Laser writing on preheated silicon: response of the spot temperature

Question. A stationary laser spot drives deposition on silicon preheated to T₀ = 600 K. The absorbed flux is q(r) = [P/(πw²)] exp(−r²/w²), with absorbed power P = 0.15 W and 1/e radius w = 2 µm. How do centre temperature and growth rate respond to
(a) 10 % more power,
(b) a 10 % wider spot at fixed power,
(c) a 10 % wider spot at fixed peak flux,
(d) δ = 50 K more preheat?

Premises. Solid half-space, steady state, T → T₀ far away. Light is absorbed at the surface; heat leaves by conduction into the solid alone. Deposit and reaction leave the heat balance unchanged. For T > Tₖ the conductivity is

k(T) = A/(T − Tₖ), so k₀ = k(T₀) = A/(T₀ − Tₖ).

Assume Tₖ = 100 K. The compiled conductivity of silicon, 130 W/(m K) (Ioffe Institute), has no stated temperature; assume it holds at 300 K. Then A = 26000 W/m and k₀ = 52 W/(m K). The growth rate is G ∝ exp[−E/(k_B T)], with fixed prefactor and assumed E = 1.5 eV. All results belong to this model.

Solution. Define the Kirchhoff variable

θ = (1/k₀) ∫ k dT (from T₀ to T) = (T₀ − Tₖ) ln[(T − Tₖ)/(T₀ − Tₖ)].

Since k∇T = k₀∇θ, the equation ∇·(k∇T) = 0 becomes ∇²θ = 0, with k₀ ∂θ/∂n = q (n the outward normal) and θ → 0 far away. Thus θ is the rise in the linear problem with conductivity k₀. Inverting,

T = Tₖ + (T₀ − Tₖ) exp[θ/(T₀ − Tₖ)].

A surface point source dP gives θ = dP/(2πk₀r) at distance r. Summing over rings gives, at the centre, θc = (1/k₀) ∫₀^∞ q dr = P/(2√π k₀w). Hence

Tc = Tₖ + (T₀ − Tₖ)eᵘ, with u = P/(2√π Aw).

Here u = 0.814 and Tc = 1228 K; the linear solution gives T₀ + θc = 1007 K.

Reasoning.

(a) More power raises u, so the centre heats: ∂Tc/∂ln P = (Tc − Tₖ)u = eᵘθc. This is eᵘ = 2.26 times the linear response, because hotter material conducts less. First-order estimate: +91.8 K.

(b) At fixed power u ∝ 1/w, so the centre cools: ∂Tc/∂ln w = −eᵘθc. Estimate: −91.8 K.

(c) At fixed peak flux P ∝ w², so u ∝ w. Widening now heats the centre, by the same amount as (a).

(d) Preheat lowers k₀ and raises θc in proportion to T₀ − Tₖ, leaving u unchanged. Therefore ∂Tc/∂T₀ = eᵘ: the centre gains eᵘδ, more than the substrate does.

Calculation. Insert the changed values (primed) into the formula for Tc. The rate ratio at the centre is G′/G = exp[(E/k_B)(1/Tc − 1/Tc′)]. For comparison, the last column holds k at the original k₀.

Case | u′ | ΔTc (K) | G′/G | ΔTc at constant k (K)
(a) | 0.895 | +95.6 | 2.78 | +40.7
(b) | 0.740 | −80.4 | 0.370 | −37.0
(c) | 0.895 | +95.6 | 2.78 | +40.7
(d) | 0.814 | +112.8 | 3.29 | +50.0

All signs are as predicted, and each shift is larger in magnitude than at constant k. Tc is convex in P and in w, so (a) heats more and (b) cools less than the first-order estimate.

Inverting the Kirchhoff variable turns the linear rise θc into an exponential one, as the plot of Tc against P shows for w = 2 µm and preheats of 600 K and 650 K. At the given power, P = 0.15 W, the curve for T₀ is eᵘ = 2.26 times as steep as its straight line for constant k₀. The two straight lines stay δ = 50 K apart, whereas the gap between the curves for k(T) widens as eᵘδ and reaches 112.8 K at that power.

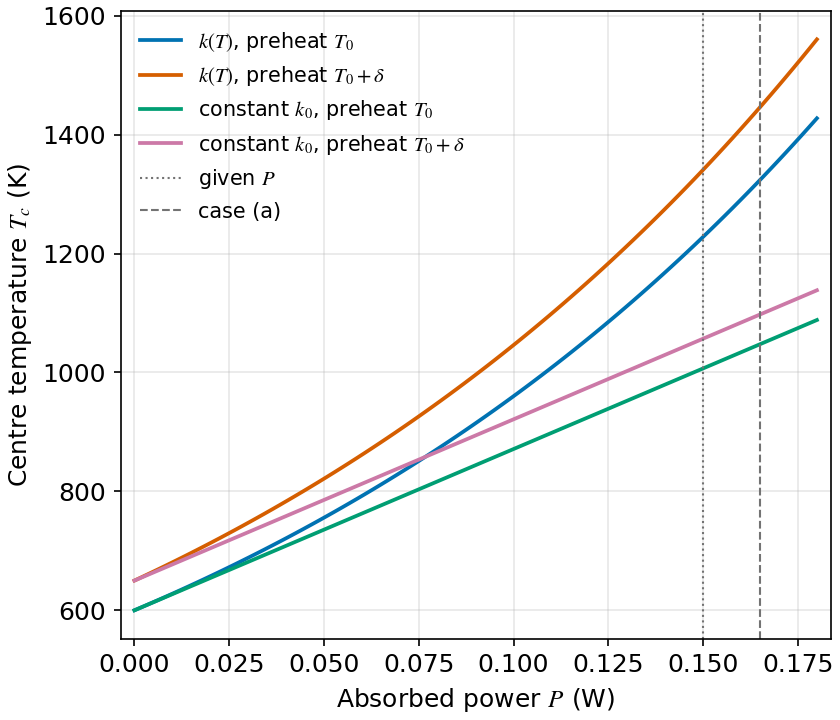

Compensation. To keep Tc and the central growth rate fixed under (d), (T₀ − Tₖ)eᵘ must stay constant. At fixed w this requires

ΔP/P = −(1/u) ln[1 + δ/(T₀ − Tₖ)],

a power cut of 11.7 %.